# Appendix: Limits and scaling of mean-field picture-change corrections, with the 4f splitting in metallic Au

## 1. Definitions and the general result

All matrices refer to orthonormal bases, the rest energy $mc^2$ is subtracted, and the indices $+$ and $-$ denote the blocks after decoupling. Let $F_4=h_4+G_4[D_4]$ be a converged Dirac–Hartree–Fock matrix, with $D_4$ built from occupied positive-energy spinors. $G_4$ is linear, and $\mathrm{Tr}(A\,G_4[B])=\mathrm{Tr}(B\,G_4[A])$. The same two properties are required of the untransformed two-component $G_2$.

Let the positive-energy eigenvectors have large and small parts $C_L$ and $C_S$, with $C_L$ square and invertible. Then $X=C_SC_L^{-1}$ gives the first block column of a unitary $U$,

$$U_+=\begin{pmatrix}1\\X\end{pmatrix}(1+X^\dagger X)^{-1/2}.$$

These columns span the positive-energy space, so $U^\dagger F_4U$ is block diagonal and $F_+$ carries all positive-energy orbital energies. The density becomes $D_2=U_+^\dagger D_4U_+$, with $D_4=U_+D_2U_+^\dagger$. With the same $U$ in every term, define

$$h_+=(U^\dagger h_4U)_{++},\qquad \Delta F=(U^\dagger G_4[D_4]U)_{++}-G_2[D_2].$$

It follows that $F_+=h_++G_2[D_2]+\Delta F$. Inserting $D_4=U_+D_2U_+^\dagger$ into $E_4=\mathrm{Tr}(D_4h_4)+\tfrac12\mathrm{Tr}(D_4G_4[D_4])$ gives

$$E_4=\mathrm{Tr}(D_2h_+)+\tfrac12\mathrm{Tr}(D_2G_2[D_2])+\tfrac12\mathrm{Tr}(D_2\Delta F).$$

If $\Delta F$ is frozen as a one-electron operator, the functional that has $F_+$ as its derivative at $D=D_2$ and $E_4$ as its value there is

$$E[D]=\mathrm{Tr}\,D(h_++\Delta F)+\tfrac12\mathrm{Tr}(D\,G_2[D])-\tfrac12\mathrm{Tr}(D_2\Delta F).$$

The last term removes the double counting. For neutral atoms at infinite separation the interatomic matrix elements vanish and $U$ is block diagonal. The atomic blocks of $\Delta F$ then restore the positive-energy Fock block $F_+$ of each atom, and the energies add to the four-component total.

## 2. A model of the 4f doublet

The model has one radial function, $P(r)\propto r^4e^{-\zeta r}$, for the large component of both 4f levels. The relativistic quantum number is $\kappa=3$ for $j=5/2$ and $\kappa=-4$ for $j=7/2$. Kinetic balance makes the small radial function proportional to $P'+\kappa P/r$:

$$\kappa=3:\ (7/r-\zeta)P,\qquad \kappa=-4:\ -\zeta P.$$

Both have squared norm $\zeta^2$. The coupling between normalized large and small functions is therefore $c\hbar\zeta$.

For a central potential energy $V$, let $V_L$ and $V_S$ be its averages over the large and small functions. For $j=7/2$ the two radial densities agree and $V_S=V_L$. For $j=5/2$, integration by parts gives

$$V_S-V_L=-\frac{7}{\zeta^2}\left\langle\frac{1}{r}\frac{dV}{dr}\right\rangle,$$

with the average taken over $P^2$.

The nucleus is a point charge $Z$. The mean field comes from $N$ core electrons with number density $N\beta^3e^{-\beta r}/8\pi$. This density is fixed and the same in both pictures, and exchange is omitted. The core potential energy is

$$J(r)=N\alpha\hbar c\left[\frac1r-\left(\frac1r+\frac\beta2\right)e^{-\beta r}\right].$$

With $b=\beta/2\zeta$, the integrals over $P^2$ give

$$J_S-J_L=\tfrac16N\alpha\hbar c\,\zeta\,S(b),\qquad S(b)=1-\frac{1+8b+28b^2}{(1+b)^8}.$$

## 3. Dimensional analysis

The dimensional inputs $\hbar,m,c,e^2/4\pi\varepsilon_0,\zeta,\beta$ contain three independent dimensions. They leave three ratios, $\alpha$, $b$ and $y=\hbar\zeta/mc$, beside the pure numbers $Z$ and $N$. For the splitting in units of $mc^2$, the matrix elements reduce these five numbers to two:

$$y=\frac{\hbar\zeta}{mc},\qquad \eta=\frac{\alpha Z_{so}}{12},\qquad Z_{so}=Z-N\,S(b).$$

Let $w=\eta y$. In units of $mc^2$ the $2\times2$ Dirac matrix for $j=5/2$ has diagonal $V_L,\ V_L-2w-2$ and off-diagonal $y$. For $j=7/2$ the term $2w$ is absent. The difference of the upper eigenvalues, $W=E_{7/2}-E_{5/2}$, is

$$\frac{W}{mc^2}=\sqrt{1+y^2}+w-\sqrt{(1+w)^2+y^2}.$$

The small-component weight of the $j=5/2$ level is

$$s^2=\frac12\left[1-\frac{1+w}{\sqrt{(1+w)^2+y^2}}\right].$$

The picture-change terms follow as

$$\Delta F_{7/2}=0,\qquad \Delta F_{5/2}=s^2(J_S-J_L)=\tfrac16mc^2\,s^2\,\alpha y\,N\,S(b).$$

This term raises the lower level. Dropping it at fixed $U$ enlarges the splitting from $W$ to $W+\Delta F_{5/2}$.

## 4. Regimes and crossovers

**Momentum $y$ at fixed $\eta$.** Expansion at small $y$ gives

$$\frac{W}{mc^2}=\frac{\eta y^3}{2}\left[1-\eta y+\left(\eta^2-\tfrac34\right)y^2+O(y^3)\right].$$

At large $y$,

$$\frac{W}{mc^2}=y\left(1+\eta-\sqrt{1+\eta^2}\right)-\frac{\eta}{\sqrt{1+\eta^2}}+O(1/y).$$

The leading laws intersect at

$$y_\times=\sqrt{\frac{2\,(1+\eta-\sqrt{1+\eta^2})}{\eta}}.$$

**Light speed.** Let $\alpha\to0$ at fixed $\zeta a_0$ and $Z_{so}$, where $a_0$ is the Bohr radius. Then $y=\alpha\zeta a_0$, and $\eta y$ and $y^2$ are both of order $\alpha^2$. With the Hartree energy $E_h=\alpha^2mc^2$,

$$W=\frac{\alpha^2E_h}{24}Z_{so}(\zeta a_0)^3\left[1-\eta y-\tfrac34y^2+O(\alpha^4)\right].$$

The two corrections are equal at $\zeta a_0=Z_{so}/9$. Above this value the kinetic term $\tfrac34y^2$ is the larger.

**Field strength $\eta$ at fixed $y$.** For small and large $\eta$,

$$\frac{W}{mc^2}=\eta y\left(1-\frac1{\sqrt{1+y^2}}\right)-\frac{\eta^2y^4}{2(1+y^2)^{3/2}}+\dots,$$

$$\frac{W}{mc^2}=\sqrt{1+y^2}-1-\frac{y}{2\eta}+\dots$$

The linear law meets the plateau at $\eta_\times=\sqrt{1+y^2}/y$.

**Core size $b$.** A diffuse core and a compact core give

$$S=56b^3-378b^4+\dots\quad(b\to0),\qquad S=1-\frac{28}{b^6}+\frac{216}{b^7}+\dots\quad(b\to\infty).$$

The leading laws meet at $b=56^{-1/3}$, which is 0.261. Half of the full screening is reached at $b=$ 0.472.

**Core charge $N$.** Since $s^2=\tfrac14y^2(1-2w-\tfrac34y^2+\dots)$,

$$\frac{\Delta F_{5/2}}{W}=\frac{N\,S}{Z-N\,S}\left[1-\eta y+O(\alpha^4)\right].$$

For small $N$ the ratio starts as $NS/Z$. To leading order the correction equals the remaining splitting at $NS=Z/2$. As $NS\to Z$ from below, the splitting goes to zero linearly in $Z-NS$.

**Choice of decoupling.** Suppose that $U$ is taken from $h_4$ and then applied to both $h_4$ and $J$. Its angle belongs to $w_n=\alpha yZ/12$ instead of $w$. With

$$\delta\theta=\tfrac12\left[\arctan\frac{y}{1+w}-\arctan\frac{y}{1+w_n}\right],$$

the $j=5/2$ expectation value lies too low by

$$\epsilon=2mc^2\sqrt{(1+w)^2+y^2}\,\sin^2\delta\theta\simeq\tfrac12mc^2y^2(w_n-w)^2.$$

The last form holds for small $y$, $w$ and $w_n$. In the same limit $\Delta F_{5/2}\simeq\tfrac12mc^2y^2(w_n-w)$. Hence $\epsilon/\Delta F_{5/2}\simeq w_n-w=\alpha yNS/12$: the mismatch is of second order in the screening field.

## 5. From separated atoms to the solid

**Uniform shift.** A constant potential energy $v_0$ satisfies $U^\dagger v_0U=v_0$ and gives no picture change. Moving the energy zero from the Fermi level to the vacuum level outside a (111) surface changes both 4f binding energies by the work function, compiled as 5.33 eV for fcc Au (Patra, 2017; temperature not stated). The splitting keeps its value.

**Neighbouring atoms.** Place $n$ neutral neighbours at distance $d$, lump the $Z$ electrons of each at its nucleus, and average their potentials spherically about the central atom. The average of $1/|\mathbf r-\mathbf d|$ is $1/\max(r,d)$. Its gradient acts at $r>d$ and gives the fraction

$$Q(x)=e^{-x}\sum_{k=0}^{5}\frac{x^k}{k!},\qquad x=2\zeta d,$$

of the central $1/r$ result. In the full treatment nuclei and electrons cancel. If $h_+$ contains all nuclei but $\Delta F$ contains central-atom blocks alone, the electronic half of this picture change is missing. To leading order in $y$ the splitting is too large by the fraction $nZQ/Z_{so}$. The limits are

$$Q=1-\frac{x^6}{720}+\dots\quad(x\to0),\qquad Q=\frac{x^5e^{-x}}{120}\left(1+\frac5x+\dots\right)\quad(x\to\infty),$$

and $Q=1/2$ at $x=$ 5.67.

**Overlapping valence charge.** A uniform density of foreign electrons inside the central atom adds $v=-A(r/R)^2$ up to a constant. Here $A$ is the potential-energy drop between the centre and radius $R$, and the quadratic form is used over the whole extent of $P$. For small $y$ and $w$, $W=\tfrac74(\hbar/mc)^2\langle V'/r\rangle$. Omitting the picture change of $v$ thus makes the splitting too large by

$$\delta W=\frac72A\left(\frac{\hbar}{mcR}\right)^2.$$

At fixed $A$ this grows as $R^{-2}$ with decreasing $R$ and equals a given $W$ at $R_\times=(\hbar/mc)\sqrt{7A/2W}$.

## 6. Numbers for the Au model

The nuclear charge is $Z=$ 79. The assumed model parameters are $\zeta a_0=$ 10, $\beta a_0=$ 18 and $N=$ 28. For the solid, the assumed lengths are $d=$ 2.9 Å and $R=$ 1.6 Å. The fcc lattice has $n=$ 12 nearest neighbours. The drop $A$ is set equal to the compiled work function as a further assumption.

| Quantity | Model value |
|---|---|
| $y$ | 0.0730 |
| $b$ | 0.900 |
| $S(b)$ | 0.818 |
| $Z_{so}$ | 56.1 |
| $\eta$ | 0.0341 |
| Crossover $y_\times$ | 1.40 |
| Crossover $\eta_\times$ | 13.7 |
| Leading-law splitting | 3.39 eV |
| Full model splitting $W$ | 3.36 eV |
| $\Delta F_{5/2}$ | 1.37 eV |
| Splitting without $\Delta F$ | 4.74 eV |
| Decoupling mismatch $\epsilon$ | 1.38 meV |
| Neighbour error $nZQ/Z_{so}$ | 5.85 × 10⁻³⁹ |
| Valence-overlap error $\delta W$ | 0.109 meV |
| Crossover radius $R_\times$ | 0.00909 Å |

The parameters lie below the crossovers in $y$ and $\eta$ and above the half-screening point in $b$. The kinetic correction $\tfrac34y^2$ exceeds $\eta y$. In this model the atomic block of $\Delta F$ exceeds the decoupling mismatch, which exceeds the valence-overlap error, which in turn exceeds the neighbour error $W\,nZQ/Z_{so}$. The atomic block therefore carries the largest of these four contributions to the model's 4f splitting.

How does the 4f splitting change with the core charge if the atomic block of $\Delta F$ is kept or dropped? The plot shows both splittings and their difference $\Delta F_{5/2}$ against $N$, with $Z=$ 79, $\zeta a_0=$ 10 and $\beta a_0=$ 18 held fixed. The full splitting falls as the core screens the nucleus and meets the rising $\Delta F_{5/2}$ near $N=$ 48, whereas the splitting without $\Delta F$ stays almost at its value for $N=0$, as if the core did not screen at all.

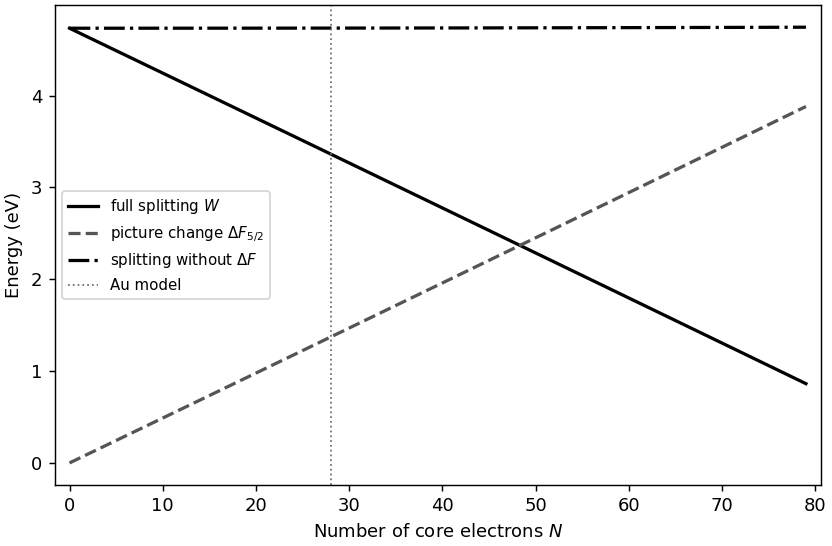

